\section*{The Gouy--Chapman--Stern double layer: problems and solutions}

\textbf{Conventions for all problems.} SI units are used, and $e>0$ is the elementary charge. A planar metal electrode fills $x<0$ and carries the charge $\sigma$ per unit area at $x=0$. The layer $0<x<x_2$ holds no ions and has the relative permittivity $\varepsilon_i$. The solution fills $x>x_2$ and has the relative permittivity $\varepsilon$. It contains point ions of charge $+ze$ and $-ze$, each with the number density $n_0$ in the bulk. The plane $x=x_2$ carries no charge of its own, and no charge crosses the interface between metal and solution.

The mean electrostatic potential is $\phi(x)$, with $\phi\to0$ and $\phi'\to0$ as $x\to\infty$. Its values at the metal and at the edge of the solution are $\phi_M=\phi(0)$ and $\phi_2=\phi(x_2)$. The ions follow the Boltzmann distribution in $\phi$ at temperature $T$. Capacitances are differential, per unit area, at fixed $T$ and $n_0$. Three abbreviations are used:
\begin{equation}
u=\frac{ze\phi}{k_{\mathrm B}T},\qquad
\lambda=\sqrt{\frac{\varepsilon\varepsilon_0k_{\mathrm B}T}{2z^2e^2n_0}},\qquad
\sigma_0=\sqrt{2\varepsilon\varepsilon_0k_{\mathrm B}Tn_0}.
\label{abbr}
\end{equation}
They imply $\varepsilon\varepsilon_0/\lambda=ze\sigma_0/k_{\mathrm B}T$ and $2zen_0\lambda=\sigma_0$.

\subsection*{Problem 1: the field in the diffuse layer (4 marks)}
Show that in $x>x_2$ the reduced potential obeys $u'=-(2/\lambda)\sinh(u/2)$.

\textbf{Solution.} The ion densities are $n_\pm=n_0e^{\mp u}$, so the charge density is
\begin{equation}
\rho=ze(n_+-n_-)=-2zen_0\sinh u .
\label{rho}
\end{equation}
Poisson's equation $\varepsilon\varepsilon_0\phi''=-\rho$, multiplied by $ze/(\varepsilon\varepsilon_0k_{\mathrm B}T)$, becomes
\begin{equation}
u''=\frac{\sinh u}{\lambda^2}.
\label{pb}
\end{equation}
Multiply by $u'$ and integrate from infinity, where $u=u'=0$:
\begin{equation}
\frac{u'^2}{2}=\frac{\cosh u-1}{\lambda^2}=\frac{2\sinh^2(u/2)}{\lambda^2}.
\label{first}
\end{equation}
Hence $u'=\pm(2/\lambda)\sinh(u/2)$. The sign follows from
\begin{equation}
(u^2)''=2u'^2+\frac{2u\sinh u}{\lambda^2}\ge0 .
\end{equation}
The function $u^2$ is therefore convex. Because it also tends to zero at infinity, it cannot increase anywhere, and $uu'\le0$. This selects the minus sign:
\begin{equation}
u'=-\frac{2}{\lambda}\sinh\frac u2 .
\label{field}
\end{equation}

\subsection*{Problem 2: charge and profile (5 marks)}
(a) Express $\sigma$ through $\phi_2$ and invert the relation. (b) Find $u(x)$ in the solution.

\textbf{Solution.} (a) The field vanishes inside the metal and far out in the solution. By Gauss's law the solution then carries the charge $-\sigma$ per unit area. Integrating $\rho=-\varepsilon\varepsilon_0\phi''$ over $x>x_2$ gives
\begin{equation}
-\sigma=\int_{x_2}^{\infty}\rho\,dx=\varepsilon\varepsilon_0\,\phi'(x_2^+).
\end{equation}
Insert $\phi'=(k_{\mathrm B}T/ze)u'$ with \eqref{field}, and use $\varepsilon\varepsilon_0/\lambda=ze\sigma_0/k_{\mathrm B}T$:
\begin{equation}
\sigma=2\sigma_0\sinh\frac{ze\phi_2}{2k_{\mathrm B}T},\qquad
\phi_2=\frac{2k_{\mathrm B}T}{ze}\,\mathrm{arcsinh}\frac{\sigma}{2\sigma_0}.
\label{grahame}
\end{equation}
The charge and the diffuse drop have the same sign. Since $\sigma_0\propto\sqrt{n_0}$, the drop depends on charge and concentration through the ratio $\sigma/\sqrt{n_0}$.

(b) Take $u_2=ze\phi_2/k_{\mathrm B}T>0$ first. The derivative of $\ln\tanh(u/4)$ with respect to $u$ is $1/[2\sinh(u/2)]$. Separating the variables in \eqref{field} therefore gives $\ln\tanh(u/4)=\ln\tanh(u_2/4)-(x-x_2)/\lambda$, or
\begin{equation}
u(x)=4\,\mathrm{artanh}\!\left[\tanh\frac{u_2}{4}\;e^{-(x-x_2)/\lambda}\right].
\label{profile}
\end{equation}
Equation \eqref{field} is odd in $u$, so the same formula holds for $u_2<0$. Far from the electrode the potential decays as $e^{-x/\lambda}$, which identifies $\lambda$ as the screening length.

\subsection*{Problem 3: capacitance of the diffuse layer (3 marks)}
Find $C_d=d\sigma/d\phi_2$ as a function of $\phi_2$ and as a function of $\sigma$.

\textbf{Solution.} Differentiating \eqref{grahame} gives
\begin{equation}
C_d=C_0\cosh\frac{ze\phi_2}{2k_{\mathrm B}T},\qquad
C_0=\frac{ze\sigma_0}{k_{\mathrm B}T}=\frac{\varepsilon\varepsilon_0}{\lambda}.
\label{cd}
\end{equation}
With $\cosh^2=1+\sinh^2$ and $\sinh(ze\phi_2/2k_{\mathrm B}T)=\sigma/2\sigma_0$ this becomes
\begin{equation}
C_d=\frac{ze}{2k_{\mathrm B}T}\sqrt{4\sigma_0^2+\sigma^2}
=\sqrt{C_0^2+\left(\frac{ze\sigma}{2k_{\mathrm B}T}\right)^2}.
\label{cdsigma}
\end{equation}
Thus $C_d$ is even in $\sigma$, has its least value $C_0$ at $\sigma=0$, and grows without bound as $|\sigma|\to\infty$.

\subsection*{Problem 4: the inner layer and the series rule (4 marks)}
Find the total drop $\phi_M$ and the capacitance $C=d\sigma/d\phi_M$, with $x_2$ and $\varepsilon_i$ independent of the charge.

\textbf{Solution.} The inner layer holds no charge, so $\phi''=0$ there. Gauss's law at the metal surface gives $\varepsilon_i\varepsilon_0\phi'=-\sigma$. The potential is linear, and
\begin{equation}
\phi_M-\phi_2=\frac{\sigma x_2}{\varepsilon_i\varepsilon_0}=\frac{\sigma}{C_H},\qquad
C_H=\frac{\varepsilon_i\varepsilon_0}{x_2}.
\label{inner}
\end{equation}
Adding the diffuse drop from \eqref{grahame} yields
\begin{equation}
\phi_M=\frac{\sigma}{C_H}+\frac{2k_{\mathrm B}T}{ze}\,\mathrm{arcsinh}\frac{\sigma}{2\sigma_0}.
\label{total}
\end{equation}
Differentiate with respect to $\sigma$. The first term gives $1/C_H$, and the second gives $d\phi_2/d\sigma=1/C_d$:
\begin{equation}
\frac1C=\frac{x_2}{\varepsilon_i\varepsilon_0}+\frac1{C_d}.
\label{series}
\end{equation}
The two layers add like capacitors in series because the same charge $\sigma$ sets both drops.

The electrode potential $E$ is measured against a fixed reference. Let the dipole contributions at the interface be independent of $\sigma$. Then $E$ and $\phi_M$ differ by a constant. Because $\phi_M=0$ at $\sigma=0$, that constant is the potential of zero charge $E_{\mathrm{pzc}}$, and $\phi_M=E-E_{\mathrm{pzc}}$.

\subsection*{Problem 5: partition of the potential drop (5 marks)}
Let $w=\phi_2/\phi_M$ be the share of the diffuse layer. (a) Find $w$ for small and for large charge. (b) How does $\phi_2$ respond to a tenfold increase in charge? (c) When can the two layers take equal drops?

\textbf{Solution.} (a) By symmetry it suffices to take $\sigma>0$. Put $y=\sigma/2\sigma_0$ and $r=C_0/C_H$. Since $\sigma_0=k_{\mathrm B}TC_0/ze$, the inner drop is $\sigma/C_H=(2k_{\mathrm B}T/ze)\,ry$, and
\begin{equation}
w=\frac{\mathrm{arcsinh}\,y}{\mathrm{arcsinh}\,y+ry}.
\label{share}
\end{equation}
For $y\to0$, $\mathrm{arcsinh}\,y/y\to1$, so
\begin{equation}
w\to w_0=\frac1{1+r}=\frac{C_H}{C_H+C_0}.
\label{w0}
\end{equation}
For large $y$, the identity $\mathrm{arcsinh}\,y=\ln\!\left(y+\sqrt{y^2+1}\right)$ gives
\begin{equation}
\phi_2\simeq\frac{2k_{\mathrm B}T}{ze}\ln\frac{\sigma}{\sigma_0}\qquad(\sigma\gg\sigma_0).
\label{log}
\end{equation}
The diffuse drop grows logarithmically while the inner drop grows linearly, so $w\to0$. In between, $w$ falls steadily: $\mathrm{arcsinh}\,y$ is strictly concave for $y>0$ and starts from zero, hence $\mathrm{arcsinh}\,y/y$ decreases.

(b) The slope against the logarithm of the charge is
\begin{equation}
\frac{d\phi_2}{d\ln\sigma}=\frac{2k_{\mathrm B}T}{ze}\,\frac{y}{\sqrt{1+y^2}}<\frac{2k_{\mathrm B}T}{ze}.
\end{equation}
A tenfold charge therefore raises $\phi_2$ by less than $(2k_{\mathrm B}T/ze)\ln$ 10 and approaches this value at large charge.

(c) Equal drops at nonzero charge require
\begin{equation}
\mathrm{arcsinh}\,y=ry .
\label{equal}
\end{equation}
The ratio $\mathrm{arcsinh}\,y/y$ falls continuously from 1 to 0. There is one positive solution if $C_0<C_H$ and none if $C_0\ge C_H$. In the second case the inner layer takes the larger drop at every nonzero charge.

\subsection*{Problem 6: the capacitance minimum (5 marks)}
(a) Locate the minimum of $C$ and find its relative depth below $C_H$. (b) At which density is $C_0=C_H$? (c) At which charge has the deficit $1-C/C_H$ fallen to half its value at the minimum?

\textbf{Solution.} (a) Equation \eqref{series} gives the deficit
\begin{equation}
1-\frac{C}{C_H}=\frac{C_H}{C_H+C_d}.
\label{deficit}
\end{equation}
It is largest where $C_d$ is smallest, which is at $\sigma=0$. The minimum thus lies at the potential of zero charge for every finite $n_0>0$, with
\begin{equation}
C_{\min}=\frac{C_HC_0}{C_H+C_0},\qquad
1-\frac{C_{\min}}{C_H}=\frac{C_H}{C_H+C_0}=w_0 .
\label{min}
\end{equation}
The relative depth equals the diffuse share at small charge. As $C_0\propto\sqrt{n_0}$, the minimum is deep in dilute solution and flattens as $n_0$ rises. Since $C_d\to\infty$ both for $|\sigma|\to\infty$ and for $n_0\to\infty$, $C\to C_H$ in either limit of the model.

(b) Setting $\varepsilon\varepsilon_0/\lambda=C_H$ gives
\begin{equation}
n^*=\frac{k_{\mathrm B}T\,C_H^2}{2z^2e^2\varepsilon\varepsilon_0}.
\label{nstar}
\end{equation}
At this density $C_{\min}=C_H/2$.

(c) Half the deficit means that $C_H+C_d$ is twice $C_H+C_0$, so $C_d=C_H+2C_0$. Equation \eqref{cdsigma} then yields
\begin{equation}
\sigma_h=\frac{2k_{\mathrm B}T}{ze}\sqrt{(C_H+2C_0)^2-C_0^2}
=\frac{2k_{\mathrm B}T}{ze}\sqrt{(C_H+C_0)(C_H+3C_0)} .
\label{half}
\end{equation}
The minimum, measured on the charge axis, widens as the concentration rises.

\subsection*{Problem 7: Bi(111) in dilute aqueous LiF (8 marks)}
Represent this interface by the model of the preceding problems, with LiF fully dissociated into Li$^+$ and F$^-$, so that $z=1$. The temperature is 298.15~K. The assumed parameters are $\varepsilon=$ 80 for the solution, $\varepsilon_i=$ 10 for the inner layer and $x_2=$ 0.5~nm. The concentrations are $c=$ 0.4, 10 and 40~mol\,m$^{-3}$, with $n_0=N_{\mathrm A}c$.

(a) Find $C_H$ and the minimum of $C$ at each concentration. (b) Divide the potential drop for $\sigma=$ 0.005 and 0.05~C\,m$^{-2}$ at the lowest concentration, and for the larger charge at the highest. (c) Find the charge of equal drops and the half-deficit charge at the lowest concentration.

\textbf{Solution.} (a) Equation \eqref{inner} gives $C_H=$ 0.177~F\,m$^{-2}$. Equations \eqref{abbr}, \eqref{cd} and \eqref{min} give the following values.

\begin{center}
\begin{tabular}{ccccc}
$c$ & $\lambda$ & $C_0$ & $C_{\min}$ & $1-C_{\min}/C_H$\\
(mol\,m$^{-3}$) & (nm) & (F\,m$^{-2}$) & (F\,m$^{-2}$) & (\%)\\
\hline
0.4 & 15.4 & 0.0461 & 0.0366 & 79.3\\
10 & 3.07 & 0.231 & 0.100 & 43.4\\
40 & 1.54 & 0.461 & 0.128 & 27.7
\end{tabular}
\end{center}

Equation \eqref{nstar} places $C_0=C_H$ at $n^*/N_{\mathrm A}=$ 5.89~mol\,m$^{-3}$, between the first two concentrations. The minimum is present in all three solutions, and its depth shrinks down the table.

The dip at the potential of zero charge is deepest for the most dilute solution in the plot of $C$ against $\phi_M=E-E_{\mathrm{pzc}}$, drawn for the three concentrations at $T=$ 298.15~K with $\varepsilon=$ 80, $\varepsilon_i=$ 10 and $x_2=$ 0.5~nm. Away from the dip, all three curves rise toward the line $C_H$ on both sides and stay below it.

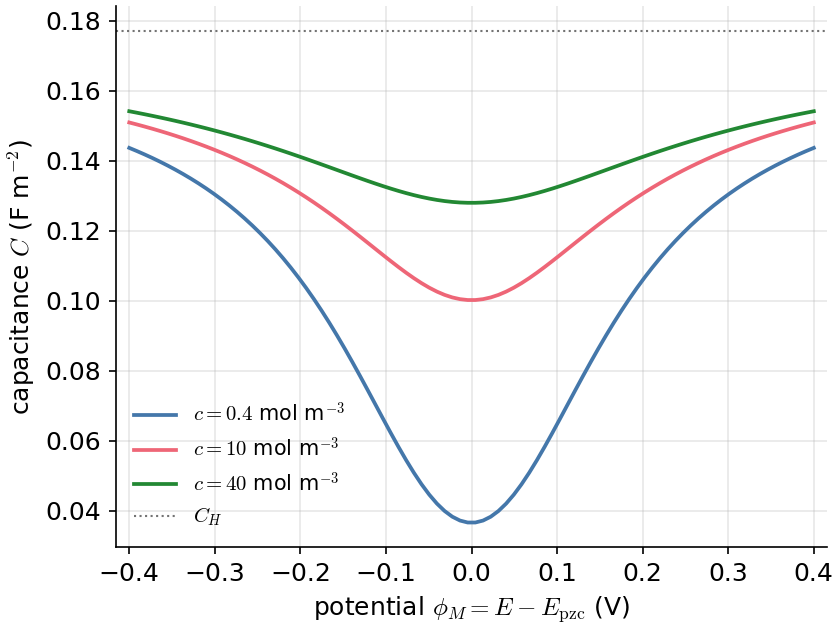

(b) Equations \eqref{grahame}, \eqref{inner} and \eqref{series} give the drops and the capacitance.

\begin{center}
\begin{tabular}{cccccc}
$c$ & $\sigma$ & $\sigma/C_H$ & $\phi_2$ & $w$ & $C$\\
(mol\,m$^{-3}$) & (C\,m$^{-2}$) & (mV) & (mV) & (\%) & (F\,m$^{-2}$)\\
\hline
0.4 & 0.005 & 28.2 & 76.6 & 73.1 & 0.0670\\
0.4 & 0.05 & 282 & 192 & 40.5 & 0.150\\
40 & 0.05 & 282 & 76.6 & 21.3 & 0.152
\end{tabular}
\end{center}

Between the first two rows the charge and the inner drop grow tenfold. The diffuse drop grows by 116~mV, below the bound $(2k_{\mathrm B}T/e)\ln$ 10 $=$ 118~mV from Problem 5. The first and third rows share the same $\sigma/\sqrt{n_0}$ and hence the same $\phi_2$. For the second row the electrode stands at $E-E_{\mathrm{pzc}}=\phi_M=$ 475~mV.

(c) At the lowest concentration $r=C_0/C_H=$ 0.261 is below 1, so \eqref{equal} has a positive solution. It is $y=$ 12.3, which corresponds to $\sigma=2\sigma_0y=$ 0.0292~C\,m$^{-2}$. Below this charge the diffuse layer takes the larger drop, and above it the inner layer does. At the two higher concentrations $C_0>C_H$, and the inner layer takes the larger drop at every nonzero charge. Equation \eqref{half} gives $\sigma_h=$ 0.0136~C\,m$^{-2}$ at the lowest concentration.

With these assumed parameters, the diffuse layer governs the response near zero charge in the most dilute solution. Raising either the charge or the concentration moves the capacitance toward $C_H$.